\textbf{Question.} How do I get from a phonon linewidth to $\lambda$? My exercise models normal-state fcc lead with atomic mass $M=207.2$ amu, $C_{44}=14.98$ GPa (compiled room-temperature value, Blaschke), an assumed lattice constant $a=0.5$ nm and an assumed Fermi-level density of states $N(0)=0.25\ \mathrm{eV^{-1}}$ per atom and spin. A transverse phonon along [100] with wavenumber $Q_1=\pi/(2a)$ is given an electron--phonon full width at half maximum $W=0.005$ meV. The dispersion is assumed linear.

(a) What is this mode's coupling $\lambda_1$?

(b) What do the two transverse branches contribute to $\alpha^2F$ and $\lambda$, assuming both are isotropic with this sound speed, fill a Debye sphere, and have widths proportional to wavenumber?

\textbf{Answer.} Take $N_c$ one-atom cells, electron energies $\xi_k$ measured from the Fermi level, Fermi occupations $f_k=f(\xi_k)$ and phonon energies $E_q=\hbar\omega_q$. The labels $k$ and $q$ include band and branch. The spin-independent scattering amplitude is $g_{kq}/\sqrt{N_c}$. Assume weak damping and electrons in equilibrium.

\emph{Linewidth.} The golden rule, with a factor 2 for spin, gives for the phonon number $n$
\begin{equation}
\begin{split}
\dot n=\frac{2\pi}{\hbar}\frac{2}{N_c}\sum_k|g_{kq}|^2
&\left[(n+1)f_{k+q}(1-f_k)-nf_k(1-f_{k+q})\right]\\
&\times\delta(\xi_{k+q}-\xi_k-E_q).
\end{split}
\end{equation}
The bracket equals $f_{k+q}(1-f_k)-n(f_k-f_{k+q})$, so the coefficient of $-n$ in $\dot n$ is a relaxation rate $1/\tau$. The amplitude decays as $e^{-t/2\tau}$, giving a Lorentzian whose \emph{half}-width in energy is $\gamma_q=\hbar/(2\tau)$. Hence
\begin{align}
\gamma_q&=2\pi\int d\xi\,[f(\xi)-f(\xi+E_q)]\,J_q(\xi,\xi+E_q),\\
J_q(\xi,\xi')&=\frac1{N_c}\sum_k|g_{kq}|^2\,\delta(\xi_k-\xi)\,\delta(\xi_{k+q}-\xi').
\end{align}
Assume $J_q$ is constant over the range around the Fermi level set by $E_q$ and $k_BT$. The Fermi factors then integrate to $E_q$, leaving
\begin{equation}
\gamma_q=2\pi E_q\,J_q(0,0).
\end{equation}

\emph{Coupling.} The Eliashberg function is defined by the same Fermi-surface sum:
\begin{equation}
\alpha^2F(E)=\frac{1}{N(0)N_c}\sum_qJ_q(0,0)\,\delta(E-E_q).
\end{equation}
Eliminating $J_q$ and using $\lambda=2\int_0^\infty dE\,\alpha^2F(E)/E$ gives Allen's relations,
\begin{align}
\alpha^2F(E)&=\frac{1}{2\pi N(0)N_c}\sum_q\frac{\gamma_q}{E_q}\,\delta(E-E_q),\label{eq:spectrum}\\
\lambda&=\frac1{N_c}\sum_q\lambda_q,\qquad
\lambda_q=\frac{\gamma_q}{\pi N(0)E_q^2}.\label{eq:mode}
\end{align}
Thus $\lambda$ is summed over branches but averaged over the zone.

\emph{(a)} With four atoms per cube, the model's density is $\rho=4M/a^3=11.0\ \mathrm{g/cm^3}$. The transverse speed along [100] is $v=\sqrt{C_{44}/\rho}=1.17$ km/s. At $Q_1=3.14\ \mathrm{nm^{-1}}$ the phonon energy is $E_1=\hbar vQ_1=2.41$ meV. Inserting $\gamma_1=W/2$ in \eqref{eq:mode},
\begin{equation}
\lambda_1=\frac{0.0025\ \mathrm{meV}}{\pi\,(0.25\ \mathrm{eV^{-1}})\,(2.41\ \mathrm{meV})^2}=0.547.
\end{equation}

\emph{(b)} A sphere holding one mode per atom and branch has radius $Q_D=(24\pi^2)^{1/3}/a=12.4\ \mathrm{nm^{-1}}$, so the spectrum ends at $E_D=\hbar vQ_D=9.50$ meV. The two branches have $6E^2/E_D^3$ modes per atom and unit energy, and $\gamma_q/E_q=\gamma_1/E_1$ for each mode. Equation \eqref{eq:spectrum} becomes
\begin{equation}
\alpha^2F_T(E)=\frac{3\gamma_1E^2}{\pi N(0)E_1E_D^3}=0.417\left(\frac{E}{E_D}\right)^2,\qquad 0<E<E_D,
\end{equation}
and the model's transverse coupling is
\begin{equation}
\lambda_T=2\int_0^{E_D}\frac{\alpha^2F_T(E)}{E}\,dE=3\lambda_1\frac{E_1}{E_D}=0.417.
\end{equation}
Although it counts two branches, $\lambda_T$ is smaller than $\lambda_1$: in this model $\lambda_q\propto1/E_q$, and 98.4\% of the transverse modes lie above $E_1$.

Compared with the two-branch total $\lambda_T$, the single-mode coupling $\lambda_q=\lambda_1E_1/E$, plotted against phonon energy at fixed $v$, $N(0)$ and $\gamma_q/E_q$, is larger only below $E_D/3=3.17$ meV and falls to 0.139 at $E_D$. The rising curve is the part of $\lambda_T$ supplied by all transverse modes below $E$, namely $\lambda_T(E/E_D)^2$. The modes below $E_1$ couple most strongly, but they are so few that they supply only 6.4\% of the total.

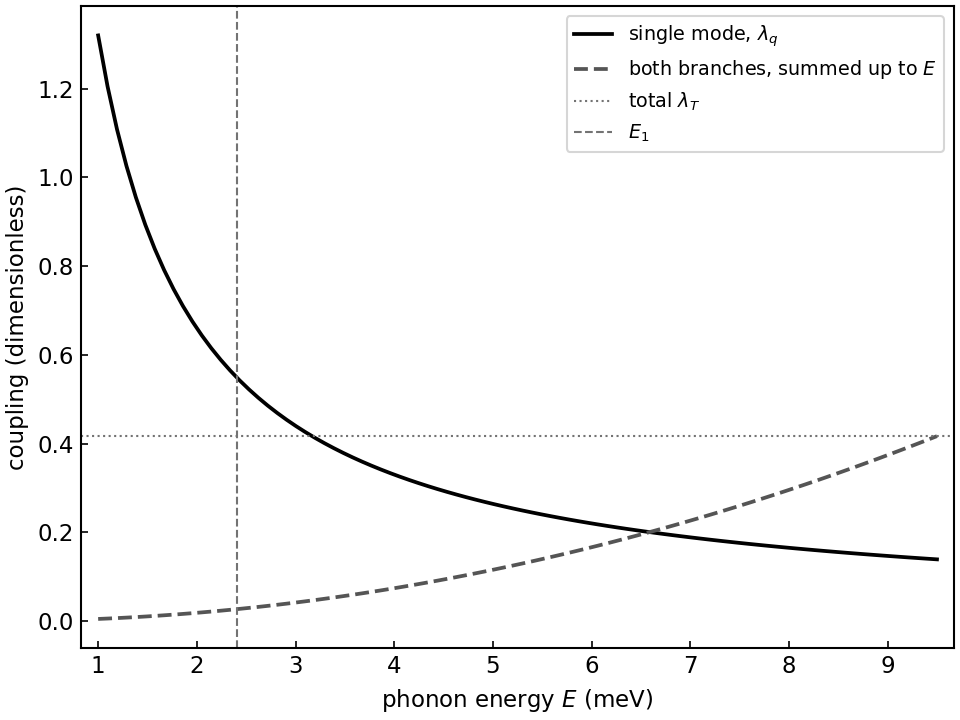

